# Boundary-Layer Compression of Blanket Selectivity

## Data and questions

Fluorine atoms etch two flat blankets, one of SiGe (index 1) and one of silicon (index 2). The blankets are etched one after the other in the same reactor. A stagnant gas layer of thickness $d$ separates each surface from a well-mixed region, where the F density is held at $n_0 =$ 2.0 × 10¹³ cm⁻³. Gas and surfaces are at 300 K. The flux $J$ counts the F atoms consumed per unit area and time. The following values are made for the exercise and rounded as data are.

| Pressure $p$ (Pa) | $J_1$, SiGe (cm⁻² s⁻¹) | $J_2$, Si (cm⁻² s⁻¹) | $J_1/J_2$ |
|---|---|---|---|
| 30 | 1.29 × 10¹⁶ | 2.55 × 10¹⁵ | 5.06 |
| 60 | 8.06 × 10¹⁵ | 2.32 × 10¹⁵ | 3.47 |
| 120 | 4.72 × 10¹⁵ | 1.90 × 10¹⁵ | 2.48 |

Each flux has an independent relative standard error $\varepsilon =$ 1 %. The density $n_0$ has a relative standard error of 5 %, common to all six measurements and independent of the flux errors.

Three things are asked for:

1. the ratio of surface reactivities that the gas layer hides;
2. the reaction probability of F on each blanket;
3. the pressure at which the blanket consumption ratio equals $S_t =$ 4.

Each answer needs its standard error.

## The model

**Reaction at the surface.** Let $\gamma$ be the probability that an F atom striking the surface is consumed, the same for every incoming velocity. Let $z$ point towards the surface, and split the velocity distribution next to it into parts even and odd in $v_z$. The even part is taken as Maxwellian with density $n_s$. It sends the flux $n_s v/4$ towards the surface, where

$$v=\sqrt{\frac{8k_BT}{\pi m}}$$

is the mean speed of atoms of mass $m$. The odd part carries the whole net flux $J$. Its product with $v_z$ is even, so atoms moving towards the surface contribute half of it. The incoming flux is therefore $n_s v/4+J/2$, and consumption of a fraction $\gamma$ gives

$$J=\gamma\left(\frac{n_s v}{4}+\frac J2\right)\quad\Longrightarrow\quad J=s\,n_s,\qquad s=\frac{\gamma v/4}{1-\gamma/2}.$$

**Transport through the layer.** The F atoms are dilute, diffuse with coefficient $D$, and are neither made nor lost inside the layer. In steady state their density then varies linearly across it, and

$$J=\frac{D}{d}(n_0-n_s).$$

Substituting $n_s=J/s$ and solving for $J$ gives

$$J=\frac{n_0}{B+b},\qquad B=\frac dD,\qquad b=\frac1s.$$

The two terms act as resistances in series: $B$ belongs to the gas and $b$ to the surface.

**Compression.** For two blankets etched separately behind equal layers,

$$S\equiv\frac{J_1}{J_2}=\frac{B+b_2}{B+b_1},\qquad S_0\equiv\frac{s_1}{s_2}=\frac{b_2}{b_1}.$$

Subtracting one from $S$ shows what the gas layer does:

$$S-1=\frac{b_2-b_1}{B+b_1}=\frac{S_0-1}{1+B s_1}.$$

The excess of the ratio over one is divided by $1+Bs_1$, a factor set by the more reactive blanket. At fixed $s_1$ and $s_2$, $S$ tends to one as $B$ grows. 

The ratio $S$ is one of consumed radicals. If material $i$ has atomic density $N_i$ and uses $q_i$ F atoms per removed atom, its depth etch rate is $J_i/(q_iN_i)$. The ratio of depth rates is then $S\,q_2N_2/(q_1N_1)$, and for growing $B$ it tends to $q_2N_2/(q_1N_1)$.

## Why one pressure is not enough

Define the measured total resistance

$$y_{ik}=\frac{n_0}{J_{ik}}$$

for blanket $i$ at pressure $p_k$. A single pressure supplies $y_1=B+b_1$ and $y_2=B+b_2$, two equations for three unknowns. The hidden ratio would be

$$S_0=\frac{y_2-B}{y_1-B}.$$

For $y_2>y_1$ and $0\le B<y_1$ this rises with $B$ from the measured ratio $y_2/y_1$ at $B=0$. One pair of fluxes thus sets a lower bound on $S_0$ but does not determine its value.

A change of pressure supplies the missing information. At fixed temperature and dilute F, $D$ is taken as inversely proportional to $p$. The thickness $d$ and the probabilities $\gamma_i$ are taken as independent of $p$. Then $B=rp$ with a constant $r$, and

$$y_{ik}=r\,p_k+b_i .$$

The data should lie on two parallel straight lines. Their common slope measures transport and their intercepts measure the surfaces. The difference $y_{2k}-y_{1k}=b_2-b_1$ should not depend on pressure, which can be checked before any fit:

| $p$ (Pa) | $y_1$ (s/m) | $y_2$ (s/m) | $y_2-y_1$ (s/m) | Standard error of difference (s/m) |
|---|---|---|---|---|
| 30 | 0.155 | 0.784 | 0.629 | 0.0080 |
| 60 | 0.248 | 0.862 | 0.614 | 0.0090 |
| 120 | 0.424 | 1.05 | 0.629 | 0.011 |

The last column is $\varepsilon\sqrt{y_1^2+y_2^2}$, without the common error of $n_0$. Each difference lies within two of these standard errors of the value $b_2-b_1$ fitted below.

## Fitting two parallel lines

To first order, a relative error $\varepsilon$ in $J$ is a relative error $\varepsilon$ in $y$. The weights are therefore $w_{ik}=1/y_{ik}^2$, and the quantity to minimise is

$$\chi^2=\frac1{\varepsilon^2}\sum_{i,k}w_{ik}\,(y_{ik}-r p_k-b_i)^2 .$$

For each blanket let

$$W_i=\sum_k w_{ik},\qquad \bar p_i=\frac1{W_i}\sum_k w_{ik}p_k,\qquad \bar y_i=\frac1{W_i}\sum_k w_{ik}y_{ik}.$$

Setting the derivative with respect to $b_i$ to zero gives $b_i=\bar y_i-r\bar p_i$. With this inserted, the derivative with respect to $r$ vanishes at

$$r=\frac1Q\sum_{i,k}w_{ik}(p_k-\bar p_i)\,y_{ik},\qquad Q=\sum_{i,k}w_{ik}(p_k-\bar p_i)^2 .$$

The data yield

- $r =$ 0.00300 s m⁻¹ Pa⁻¹,
- $b_1 =$ 0.0656 s/m,
- $b_2 =$ 0.6895 s/m.

The hidden reactivity ratio is $S_0=b_2/b_1=$ 10.51, larger than each of the three measured blanket ratios.

Six data and three fitted parameters leave three degrees of freedom, so the expected value of $\chi^2$ is 3 to first order in the errors. The fit gives $\chi^2=$ 2.6, below that expectation. The stated flux error accounts for the scatter about the parallel lines.

## How flux errors carry through

Let $e_{ik}$ be the relative error of $J_{ik}$, so that $\delta y_{ik}=-y_{ik}e_{ik}$. The weights also change, but their changes multiply fit residuals that are themselves of first order. That contribution is of second order and is dropped. What remains is

$$\delta r=-\frac1Q\sum_{i,k}w_{ik}(p_k-\bar p_i)y_{ik}e_{ik},\qquad
\delta b_i=\delta\bar y_i-\bar p_i\,\delta r,$$

$$\delta\bar y_i=-\frac1{W_i}\sum_k w_{ik}y_{ik}e_{ik}.$$

In $\delta\bar y_i$ the weights and $\bar p_i$ are held fixed, as the preceding argument permits. Because $w_{ik}y_{ik}^2=1$, the variances are

$$\operatorname{var}r=\frac{\varepsilon^2}{Q},\qquad \operatorname{var}\bar y_i=\frac{\varepsilon^2}{W_i}.$$

The covariance of $\bar y_i$ and $r$ is proportional to $\sum_k w_{ik}(p_k-\bar p_i)$, which is zero. Hence

$$\operatorname{var}b_i=\varepsilon^2\left(\frac1{W_i}+\frac{\bar p_i^2}{Q}\right),\qquad
\operatorname{cov}(b_1,b_2)=\varepsilon^2\frac{\bar p_1\bar p_2}{Q},\qquad
\operatorname{cov}(r,b_i)=-\varepsilon^2\frac{\bar p_i}{Q}.$$

The intercepts share the error of the common slope, so their errors are correlated. For the reactivity ratio, $\delta\ln S_0=\delta b_2/b_2-\delta b_1/b_1$, and therefore

$$\operatorname{var}(\ln S_0)=\varepsilon^2\left[\frac1{W_1b_1^2}+\frac1{W_2b_2^2}+\frac1Q\left(\frac{\bar p_1}{b_1}-\frac{\bar p_2}{b_2}\right)^2\right].$$

The standard error of $\ln S_0$ is 3.4 %, which gives $S_0=$ 10.51 ± 0.36. The last term, due to the slope, supplies 64 % of the variance. The inference extrapolates to zero transport resistance, and the uncertain slope carries most of the error.

The reason for this sensitivity can be seen at one pressure. Suppose $B$ were known separately, so that $b_1=y_1-B$. Then

$$\delta\ln b_1=(1+Bs_1)\,\delta\ln y_1-Bs_1\,\delta\ln B .$$

The factor $1+Bs_1$ that compresses the selectivity also multiplies the relative flux error. It is 2.37 at 30 Pa and 6.49 at 120 Pa. At equal relative precision of $y_1$ and $B$, the measurement at the lower pressure therefore determines $b_1$ better.

## The density error and the reaction probabilities

A common relative error $\eta$ in $n_0$ multiplies every $y_{ik}$ by $1+\eta$. All weights acquire the same factor $(1+\eta)^{-2}$, which leaves the weighted means of pressure unchanged. The fitted $r$, $b_1$ and $b_2$ are then all multiplied by $1+\eta$. Their ratios do not change, so the density error does not enter $S_0$.

It does enter the reaction probabilities. Solving the expression for $s$ for $\gamma$ gives

$$\gamma_i=\frac{4s_i}{v+2s_i}=\frac4{v b_i+2},\qquad
\frac{\delta\gamma_i}{\gamma_i}=-\frac{v b_i}{v b_i+2}\,\frac{\delta b_i}{b_i}.$$

With $m=$ 18.998 amu the mean speed is $v=$ 578 m/s. Adding the independent flux and density contributions in quadrature gives the total errors:

| Blanket | $s_i$ (m/s) | $\gamma_i$ | Error of $\gamma_i$ from fluxes | Total error of $\gamma_i$ |
|---|---|---|---|---|
| SiGe | 15.2 | 0.1002 | 0.0035 | 0.0059 |
| Si | 1.45 | 0.00998 | 0.00008 | 0.00050 |

For both blankets the density error exceeds the flux error. A better measurement of $n_0$ would sharpen the two probabilities and leave the error of $S_0$ as it is. These probabilities belong to the model and the made-up data; they are not material constants of SiGe or silicon.

The fluxes contain $d$ and $D$ through the quotient $d/D$ alone. The fit therefore determines $d/D=rp$ at each pressure, but neither $d$ nor $D$ separately.

## The pressure for a required blanket ratio

Setting $(rp_t+b_2)/(rp_t+b_1)=S_t$ and solving for the pressure gives

$$p_t=\frac{b_2-S_t b_1}{(S_t-1)\,r}.$$

This is positive for $1<S_t<S_0$. For $S_t=$ 4 the result is $p_t=$ 47.4 Pa, inside the measured pressure range. Its first-order error is

$$\delta p_t=\frac{\delta b_2-S_t\,\delta b_1-(S_t-1)p_t\,\delta r}{(S_t-1)\,r}.$$

Inserting $\delta b_i=\delta\bar y_i-\bar p_i\delta r$ and using the independence of $\bar y_1$, $\bar y_2$ and $r$ gives

$$\operatorname{var}p_t=\frac{\varepsilon^2}{(S_t-1)^2r^2}\left[\frac1{W_2}+\frac{S_t^2}{W_1}+\frac{\bigl(\bar p_2-S_t\bar p_1+(S_t-1)p_t\bigr)^2}{Q}\right].$$

The standard error is 0.8 Pa. The slope term now supplies 1.8 % of the variance, compared with 64 % for $S_0$. The required pressure is found by interpolation, whereas $S_0$ needs an extrapolation. Since $p_t$ depends on ratios of $r$, $b_1$ and $b_2$, the common density error cancels here too.

The blanket consumption ratio $S=J_1/J_2$ is plotted against pressure, with $r$, $b_1$ and $b_2$ held at their fitted values, together with the three measured ratios. The curve falls from $S_0=$ 10.51 at zero pressure and crosses $S_t=$ 4 at $p_t=$ 47.4 Pa, between the two lower measured pressures. Its steepest part lies below the lowest measured pressure, where $S_0$ is reached only by extrapolation.

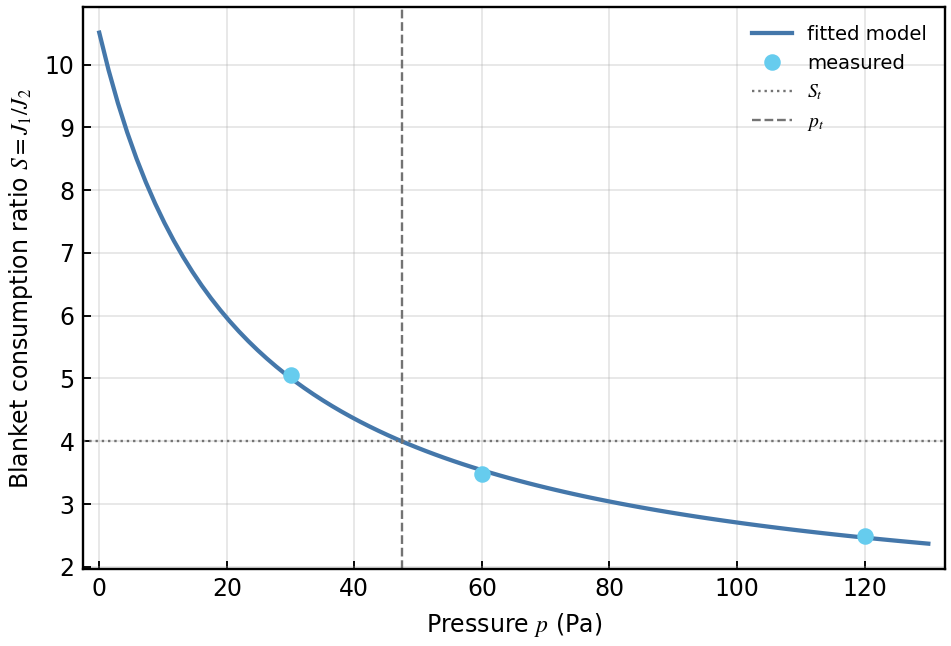

## Checking the premises against the result

The inferred slope allows a check of the diffusion law. Define a mean free path $\lambda$ by $D=\lambda v/3$. Then

$$\frac{\lambda}{d}=\frac{3D}{vd}=\frac3{v\,r\,p},$$

which needs no value of $d$. It is largest at the lowest pressure, where it equals 0.058. The mean free path is thus less than a tenth of the layer thickness throughout the data.

The F fraction of the gas, evaluated with the ideal-gas law at 300 K, is $n_0k_BT/p$. Its largest value, also at the lowest pressure, is 0.28 %, in keeping with the premise of dilute F. The inferred values rest on the remaining premises as well: equal layers for both blankets, a pressure-independent $d$, pressure-independent $\gamma_i$, and no loss of F inside the layer.